Simulation done: 20,000 random scatterings of ± charges in a disc of radius 150 nm, each time summing their potentials 5 nm above the centre, on the side away from the metal gate. The variance is the black dot.

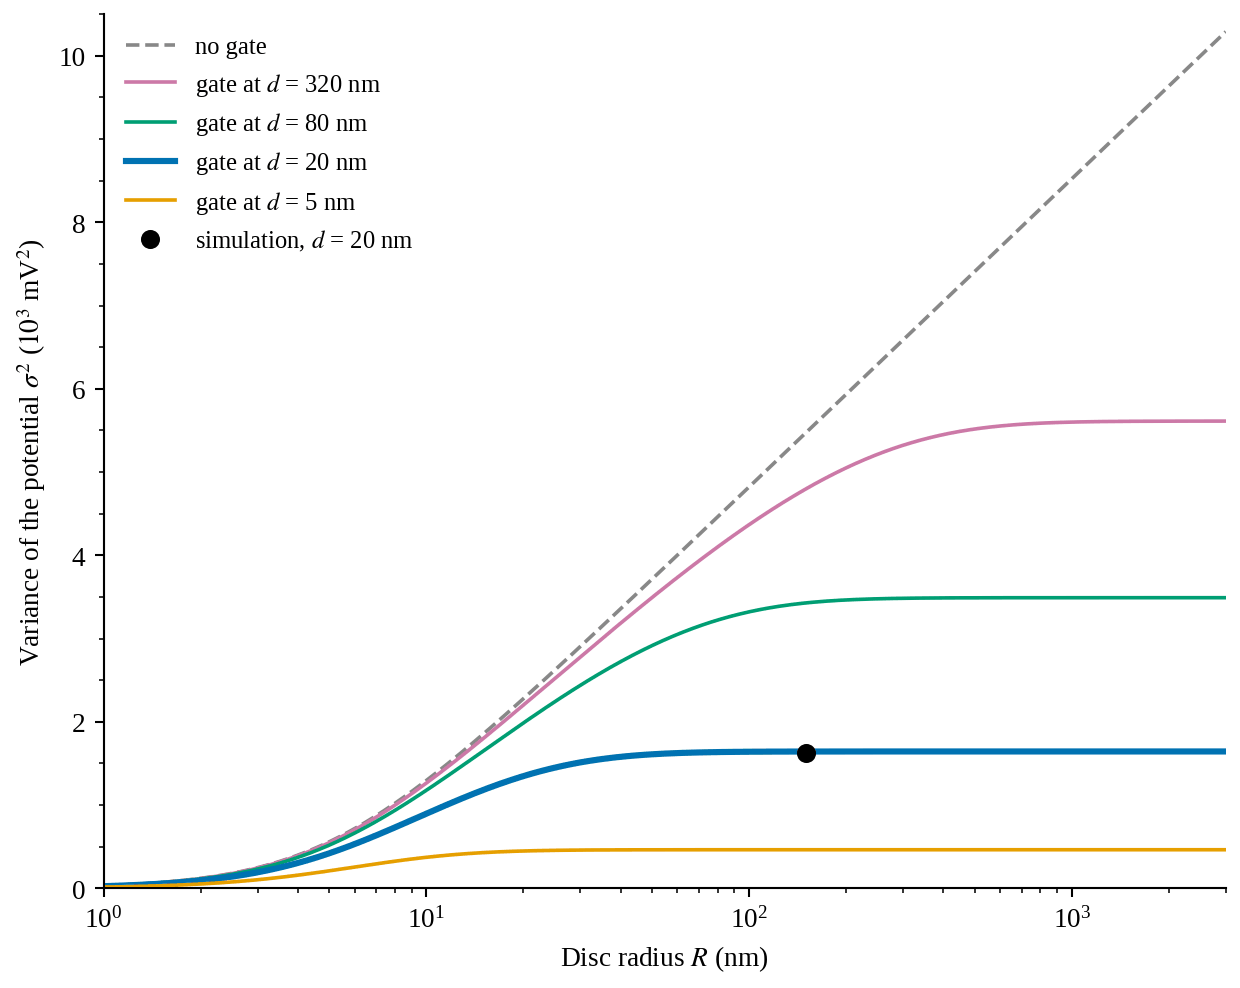

Was the disc big enough? At the dot's radius the calculated blue curve is flat, but straight above it pink is still climbing. So the radius I need depends on the gate distance $d$.

Idea: each charge has an opposite image behind the gate, so distant charges nearly cancel. Their potential falls as $1/r^3$, not $1/r$.

Quick sum, with height $s=5$ nm. The variance lost outside radius $R$ is at most

$$S\left[\frac{d(d+s)}{R^2}\right]^2,\qquad S\approx1600\ \mathrm{mV^2}.$$

For $d=20$ nm, $R=150$ nm: $1600\times(500/22500)^2\approx0.8\ \mathrm{mV^2}$. Random scatter from 20,000 runs is about 1% of the variance, some $16\ \mathrm{mV^2}$. The disc was generous: $R=71$ nm would lose no more than the scatter, with 4.5 times fewer charges.

Moving the gate to pink's distance with the same disc would cost the rest of pink's climb, about a seventh of its plateau. Extra runs wouldn't recover that. They shrink the scatter; only a larger $R$ brings back the missing charges.